\textbf{Student.} A DRAM node is tested at a burn-in temperature of $125\,{}^\circ\mathrm{C}$ and operated at $45\,{}^\circ\mathrm{C}$. The junction is the same in both cases. Why can I not carry the retention time from one temperature to the other with a single activation energy?

\textbf{Lecturer.} Because the junction carries two leakage currents, one proportional to the intrinsic density $n_i$ and one to $n_i^2$. We shall derive both and find the temperature at which they are equal. Write $q$ for the elementary charge, $k$ for Boltzmann's constant, $T$ for the absolute temperature, $\varepsilon$ for the permittivity, and $n$ and $p$ for the electron and hole densities. A current counts as positive when it discharges the node. These are the premises.

\begin{enumerate}
\item The node is the $n^+$ side of an abrupt planar junction under a reverse bias $V>0$. Transport is steady and one-dimensional, and the temperature is uniform.
\item The junction is one-sided: the donor density $N_D$ far exceeds the acceptor density $N$, the depleted layer lies on the $p$ side, and the $n^+$ side contributes no leakage. The dopants are fully ionised, the carriers obey Boltzmann statistics, and $N\gg n_i$.
\item Pairs are generated and recombine through one trap level of uniform density, with rates independent of the field.
\item In the depleted layer the space charge is that of the acceptors, and the two quasi-Fermi levels are flat and $qV$ apart.
\item The neutral $p$ region is free of field, has $p=N$, and is long, meaning that we treat it as semi-infinite.
\end{enumerate}

\textbf{Student.} You allow one kind of trap, yet leakage formulas contain both a generation lifetime and a recombination lifetime. How does one trap give two lifetimes?

\textbf{Lecturer.} They are two limits of one rate. Let $f$ be the fraction of traps holding an electron. Define the capture times $\tau_n$ and $\tau_p$ as the reciprocals of the trap density times the respective capture coefficient. Capture minus emission, per unit volume and time, is then
\begin{equation}
U_n=\frac{n(1-f)-n_1f}{\tau_n},\qquad U_p=\frac{pf-p_1(1-f)}{\tau_p}.
\end{equation}
Detailed balance makes each of these vanish in equilibrium, which fixes
\begin{equation}
n_1=n_ie^{\Delta E/kT},\qquad p_1=n_ie^{-\Delta E/kT}.
\end{equation}
Here $\Delta E$ is the height of the trap level above the intrinsic level, with the degeneracy factor absorbed in it. In the steady state the occupation is constant, so $U_n=U_p=U$. Solving for $f$ gives
\begin{equation}
f=\frac{\tau_pn+\tau_np_1}{\tau_p(n+n_1)+\tau_n(p+p_1)}.
\end{equation}
Substitute this into $U_n$ and use $n_1p_1=n_i^2$. The result is the Shockley--Read--Hall rate,
\begin{equation}\label{eq:srh}
U=\frac{np-n_i^2}{\tau_pn+\tau_np+n_i\tau_g},\qquad
\tau_g\equiv\tau_pe^{\Delta E/kT}+\tau_ne^{-\Delta E/kT}.
\end{equation}
When both carrier densities go to zero, $-U$ tends to $n_i/\tau_g$. That makes $\tau_g$ the generation lifetime.

In the neutral region put $p=N$ and $n=n_0+\Delta n$, where $n_0=n_i^2/N$. The numerator becomes $N\Delta n$. We add the premise that the hole term dominates the denominator there, $\tau_nN\gg n_i\tau_g+\tau_pn_0$. Then
\begin{equation}\label{eq:taur}
U=\frac{\Delta n}{\tau_r},\qquad \tau_r=\tau_n,
\end{equation}
and $\tau_r$ is the recombination lifetime.

\textbf{Student.} Then the generation current is $qn_i/\tau_g$ times the depletion width, and that part is finished.

\textbf{Lecturer.} That step needs $\tau_pn$ and $\tau_np$ to be small beside $n_i\tau_g$ throughout the layer, whereas depletion asks merely that the carriers be few beside $N$. Let us do the integral. Measure $y$ from the edge of the neutral $p$ region towards the node, and let the potential $\psi$ and its slope vanish at $y=0$. Poisson's equation, $\psi''=qN/\varepsilon$, gives
\begin{equation}\label{eq:psi}
\psi=\frac{qNy^2}{2\varepsilon},\qquad
W_d=\sqrt{\frac{2\varepsilon(V+V_{bi})}{qN}},\qquad
V_{bi}=\frac{kT}{q}\ln\frac{NN_D}{n_i^2}.
\end{equation}
The depletion width $W_d$ is the distance at which $\psi$ reaches the bias plus the built-in voltage $V_{bi}$. By the fourth premise,
\begin{equation}\label{eq:np}
p=Ne^{-q\psi/kT},\qquad n=n_0e^{q(\psi-V)/kT}.
\end{equation}
Hence $n_i^2-np=sn_i^2$ across the layer, with $s=1-e^{-qV/kT}$. Insert these densities in \eqref{eq:srh} and divide numerator and denominator by $n_i\tau_g$:
\begin{equation}\label{eq:rate}
-U=\frac{sn_i/\tau_g}{1+e^{q(\psi_1-\psi)/kT}+e^{q(\psi-\psi_2)/kT}},
\end{equation}
where
\begin{equation}\label{eq:edges}
\psi_1=\frac{kT}{q}\ln\frac{N\tau_n}{n_i\tau_g},\qquad
\psi_2=V+\frac{kT}{q}\ln\frac{N\tau_g}{n_i\tau_p}.
\end{equation}
The field sends the electron of each pair to the node and the hole to the $p$ side, so each pair passes one charge $q$ through the junction. The generation current density is $q$ times the integral of $-U$:
\begin{equation}\label{eq:jg}
J_g=\frac{qn_iW}{\tau_g}\,s,\qquad
W\equiv\int_0^{W_d}\frac{dy}{1+e^{q(\psi_1-\psi)/kT}+e^{q(\psi-\psi_2)/kT}}.
\end{equation}
The integrand is less than one, so the generation width $W$ is less than $W_d$.

\textbf{Student.} You have hidden the difficulty in the definition of $W$. Can you evaluate it?

\textbf{Lecturer.} Below $\psi_1$ the first exponential exceeds one, and recapture of holes suppresses generation. Above $\psi_2$ the second does, and recapture of electrons suppresses it. Each transition occupies a few $kT/q$ in potential. Take $kT/q<\psi_1<\psi_2<V+V_{bi}$ and replace the integrand by one between $\psi_1$ and $\psi_2$ and by zero outside. Inverting the parabola \eqref{eq:psi} at these two potentials gives
\begin{equation}\label{eq:w}
W=\sqrt{\frac{2\varepsilon}{qN}}\left(\sqrt{\psi_2}-\sqrt{\psi_1}\right).
\end{equation}
We shall compare this sharp-edged form with the integral when we have numbers.

\textbf{Student.} And the second current? The neutral region has no field to drive one.

\textbf{Lecturer.} It has a density gradient. Measure $x$ from the same edge, now into the neutral region. At that edge \eqref{eq:np} gives $n=n_0e^{-qV/kT}$, a deficit $\Delta n(0)=-sn_0$. With the electron diffusivity $D$ and the rate \eqref{eq:taur}, the steady continuity equation reads
\begin{equation}
D\frac{d^2\Delta n}{dx^2}=\frac{\Delta n}{\tau_r}.
\end{equation}
Its solutions are $e^{\pm x/L}$, where $L=\sqrt{D\tau_r}$ is the minority diffusion length. In a long region the growing solution is excluded, which leaves
\begin{equation}
\Delta n(x)=-sn_0e^{-x/L}.
\end{equation}
Electrons diffuse towards the edge with the flux $D\,d\Delta n/dx$, and the field of the depleted layer carries them to the node. Evaluating the flux at $x=0$ and using $D=L^2/\tau_r$, we obtain
\begin{equation}\label{eq:jd}
J_d=\frac{qDn_i^2}{NL}\,s=\frac{qn_i^2L}{N\tau_r}\,s.
\end{equation}
The last form is also $q$ times the integral of $-\Delta n/\tau_r$ over the neutral region. Thus $J_d$ counts the pairs generated outside the depleted layer and $J_g$ those generated inside it, and the total is $J=J_g+J_d$.

Now divide \eqref{eq:jd} by \eqref{eq:jg}. The charge, the bias factor $s$ and one power of $n_i$ cancel:
\begin{equation}\label{eq:ratio}
r\equiv\frac{J_d}{J_g}=\frac{n_iL\tau_g}{NW\tau_r}.
\end{equation}
The currents are equal at the temperature $T_\times$ for which $r=1$, that is,
\begin{equation}\label{eq:cross}
\boxed{\,n_i(T_\times)=\frac{NW\tau_r}{L\tau_g}\,}
\end{equation}
with the right side evaluated at $T_\times$. Generation dominates where $n_i$ is below the right side, and diffusion where it is above.

\textbf{Student.} I suspect a contradiction. You assumed $n_i\tau_g\ll N\tau_r$, and that says that the neutral region generates far fewer pairs per unit volume than the depleted layer. How can it catch up?

\textbf{Lecturer.} Through its thickness. The rate at the edge of the neutral region is $sn_i^2/(N\tau_r)$, and the rate on the plateau of \eqref{eq:rate} is $sn_i/\tau_g$. Their quotient is your small number $n_i\tau_g/(N\tau_r)$. But the first is collected from a depth $L$ and the second from a width $W$, so \eqref{eq:ratio} is that quotient times $L/W$. At the crossover the quotient equals $W/L$. The inequality you quote therefore holds there provided $W\ll L$.

\textbf{Student.} I still see no band gap in either current. Where do the names half-gap and full-gap come from?

\textbf{Lecturer.} From $n_i$. For parabolic bands and a gap $E_G$ that we take to be independent of temperature,
\begin{equation}\label{eq:ni}
n_i=N_0\left(\frac{T}{T_0}\right)^{3/2}e^{-E_G/2kT}.
\end{equation}
Here $N_0$ is the geometric mean of the two effective densities of states at a reference temperature $T_0$. From now on take $D$, $\tau_n$ and $\tau_p$ to be independent of temperature, and take $qV\gg kT$, so that we set $s=1$. Put the trap at the intrinsic level, $\Delta E=0$, which makes $\tau_g=\tau_n+\tau_p$ a constant as well.

Define the activation energy of a positive quantity $X$ as $E[X]=kT^2\,d\ln X/dT$, the negative slope of $\ln X$ against $1/kT$. Activation energies add when quantities multiply. Equation \eqref{eq:ni} gives
\begin{equation}
E_h\equiv E[n_i]=\frac{E_G}{2}+\frac{3}{2}kT,
\end{equation}
and the two currents have
\begin{equation}\label{eq:acts}
E[J_g]=E_h+E[W],\qquad E[J_d]=2E_h=E_G+3kT.
\end{equation}
The leading terms are half the gap and the full gap. The first name depends on our choice of level: if $\Delta E>0$ and the term $\tau_pe^{\Delta E/kT}$ dominates $\tau_g$, the rate $n_i/\tau_g$ gains a further activation energy $\Delta E$. The condition \eqref{eq:cross} was derived before that choice and does not depend on it.

\textbf{Student.} But $W$ changes with temperature too, so $T_\times$ stands on both sides of \eqref{eq:cross}. Could there be several crossovers?

\textbf{Lecturer.} We can bound the change of $W$. Differentiating \eqref{eq:edges} at fixed bias gives
\begin{equation}
T\frac{d\psi_1}{dT}=\psi_1-\frac{E_h}{q},\qquad
T\frac{d\psi_2}{dT}=\psi_2-V-\frac{E_h}{q}.
\end{equation}
Insert these in the derivative of \eqref{eq:w} and divide by $W$:
\begin{equation}\label{eq:ew}
E[W]=\frac{kT}{2}\left[1+\frac{E_h}{q\sqrt{\psi_1\psi_2}}-\frac{V}{\psi_2-\sqrt{\psi_1\psi_2}}\right].
\end{equation}
Since $\psi_2>\psi_1>kT/q$, the second term in the bracket is less than $E_h/kT$, and the third term lowers the sum. Therefore $E[W]<(kT+E_h)/2$, and
\begin{equation}
E[r]=E_h-E[W]>\frac{E_h-kT}{2}>0.
\end{equation}
The ratio $r$ rises strictly with temperature, so an interval in which the premises hold contains at most one crossover. It contains one if $r<1$ at its cold end and $r>1$ at its hot end. Taking the logarithm of \eqref{eq:cross} with \eqref{eq:ni} puts the equation for it in the form
\begin{equation}\label{eq:tx}
kT_\times=\frac{E_G}{2\ln\left[\dfrac{N_0(T_\times/T_0)^{3/2}L\tau_g}{NW(T_\times)\,\tau_r}\right]}.
\end{equation}
A larger bias raises $\psi_2$ and hence $W$, lowers $r$ at each temperature, and so moves the crossover upwards.

\textbf{Student.} So the slope of the Arrhenius plot jumps at $T_\times$?

\textbf{Lecturer.} It changes smoothly. Differentiating the sum $J_g+J_d$ weights each activation energy by the share of its current:
\begin{equation}\label{eq:eapp}
E[J]=\frac{E[J_g]+r\,E[J_d]}{1+r}.
\end{equation}
At the crossover it is the arithmetic mean of the two.

\textbf{Student.} My question was about retention, and so far we have currents.

\textbf{Lecturer.} Let the junction, of area $A$, be the sole leakage path from a node of capacitance $C$, so that $C\,dV/dt=-AJ$. Let the stored level count as lost after a drop $\delta V$. To first order in $\delta V$ the retention time is
\begin{equation}
t_{\mathrm{ret}}=\frac{C\,\delta V}{AJ}.
\end{equation}
Keep $C$, $\delta V$ and the bias the same in operation, subscript $o$, and in burn-in, subscript $b$. The acceleration factor $F=t_{\mathrm{ret},o}/t_{\mathrm{ret},b}$ is then $J_b/J_o$, independent of $A$, $C$ and $\delta V$. Call the factors of the separate currents $F_g=J_{g,b}/J_{g,o}$ and $F_d=J_{d,b}/J_{d,o}$. From $J=J_g(1+r)=J_d(1+1/r)$ it follows that
\begin{equation}\label{eq:acc}
F=F_g\,\frac{1+r_b}{1+r_o}=F_d\,\frac{1+1/r_b}{1+1/r_o}.
\end{equation}
Because $r_b>r_o$, we have $F_g<F<F_d$. Scaling a burn-in retention time by the generation law underestimates the retention time in operation, and scaling it by the diffusion law overestimates it.

\textbf{Student.} That could be a small correction. Show me its size at my two temperatures.

\textbf{Lecturer.} Take a model semiconductor junction in which every parameter is assumed, so that the results belong to this model. The bands have $E_G=1.1\,\mathrm{eV}$ and $N_0=2 \times 10^{19}\,\mathrm{cm^{-3}}$ at $T_0=300\,\mathrm{K}$, and the relative permittivity is $12$. The dopings are $N=1 \times 10^{17}\,\mathrm{cm^{-3}}$ and $N_D=5 \times 10^{18}\,\mathrm{cm^{-3}}$, and the bias is $V=1.5\,\mathrm{V}$. The diffusivity is $D=20\,\mathrm{cm^2/s}$, and the capture times are $\tau_n=5\,\mu\mathrm{s}$ and $\tau_p=500\,\mu\mathrm{s}$.

These give $\tau_r=5\,\mu\mathrm{s}$, $\tau_g=505\,\mu\mathrm{s}$ and $L=100\,\mu\mathrm{m}$. Solving \eqref{eq:tx} with the width \eqref{eq:w} gives $T_\times=372.9\,\mathrm{K}$, which lies between your two temperatures.

The leakage current density $J$ and its parts $J_g$ and $J_d$ are drawn for this junction as an Arrhenius plot, at the fixed bias $V=1.5\,\mathrm{V}$. In operation the total lies close to $J_g$, but $J_d$ rises about twice as steeply on heating, overtakes it at $T_\times$, and is the larger current at burn-in. The total therefore bends, from an activation energy of $0.623\,\mathrm{eV}$ in operation to $1.06\,\mathrm{eV}$ at burn-in, and no single straight line follows it between the two.

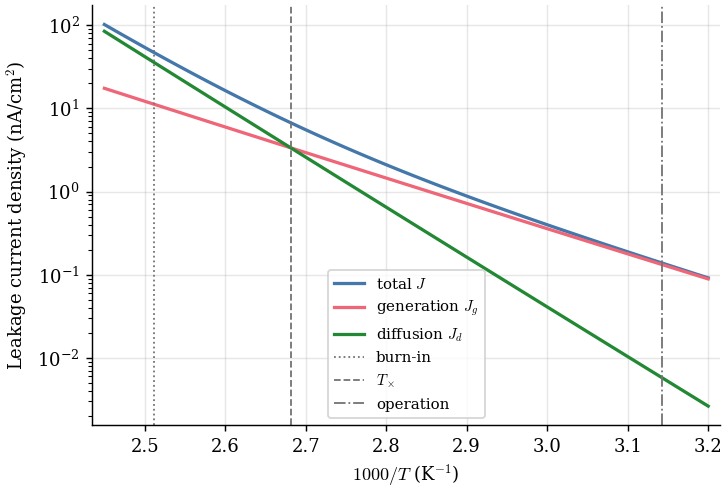

\begin{center}
\begin{tabular}{lccc}
 & Operation & Crossover & Burn-in\\
\hline
Temperature (${}^\circ$C) & $45$ & $99.8$ & $125$\\
$n_i$ (cm$^{-3}$) & $4.23 \times 10^{10}$ & $1.02 \times 10^{12}$ & $3.34 \times 10^{12}$\\
$W$ (nm) & $98.4$ & $103$ & $106$\\
$NW\tau_r/(L\tau_g)$ (cm$^{-3}$) & $9.74 \times 10^{11}$ & $1.02 \times 10^{12}$ & $1.05 \times 10^{12}$\\
$J_g$ (nA/cm$^2$) & $0.132$ & $3.35$ & $11.2$\\
$J_d$ (nA/cm$^2$) & $0.00575$ & $3.35$ & $35.7$\\
$r$ & $0.0435$ & $1$ & $3.18$\\
$E[J]$ (eV) & $0.623$ & $0.903$ & $1.06$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Before I accept that, do your inequalities hold? And was the trouble over $W$ worth taking?

\textbf{Lecturer.} The inequalities are tightest at burn-in, where $T$ and $n_i$ are largest. There $qV/kT=43.7$ and $q\psi_1/kT=5.69$, and $\psi_2$ lies between $\psi_1$ and $V+V_{bi}$. The terms dropped from the denominator in the neutral region amount to $0.34$ percent of $\tau_nN$. At all three temperatures the sharp-edged width \eqref{eq:w} agrees with the integral in \eqref{eq:jg} to within 1 percent. The depletion width at the crossover, by contrast, is $177\,\mathrm{nm}$. Using $W_d$ in place of $W$ would overstate the generation current and move the crossover up to $110.8\,{}^\circ\mathrm{C}$.

\textbf{Student.} Then how wrong would my single law have been?

\textbf{Lecturer.} Diffusion supplies $4.2$ percent of the leakage in operation and $76$ percent at burn-in. The separate factors are $F_g=84.9$ and $F_d=6210$, and \eqref{eq:acc} gives $F=340$. Starting from the retention time at burn-in, the half-gap law predicts a retention time in operation that is too short by a factor of $4.01$. The full-gap law, which describes the larger of the two currents at burn-in, predicts one that is too long by a factor of $18.3$. To carry the retention time of this node across $T_\times$, split the burn-in current in the ratio \eqref{eq:ratio}, scale each part by its own law, and add the parts at the operating temperature.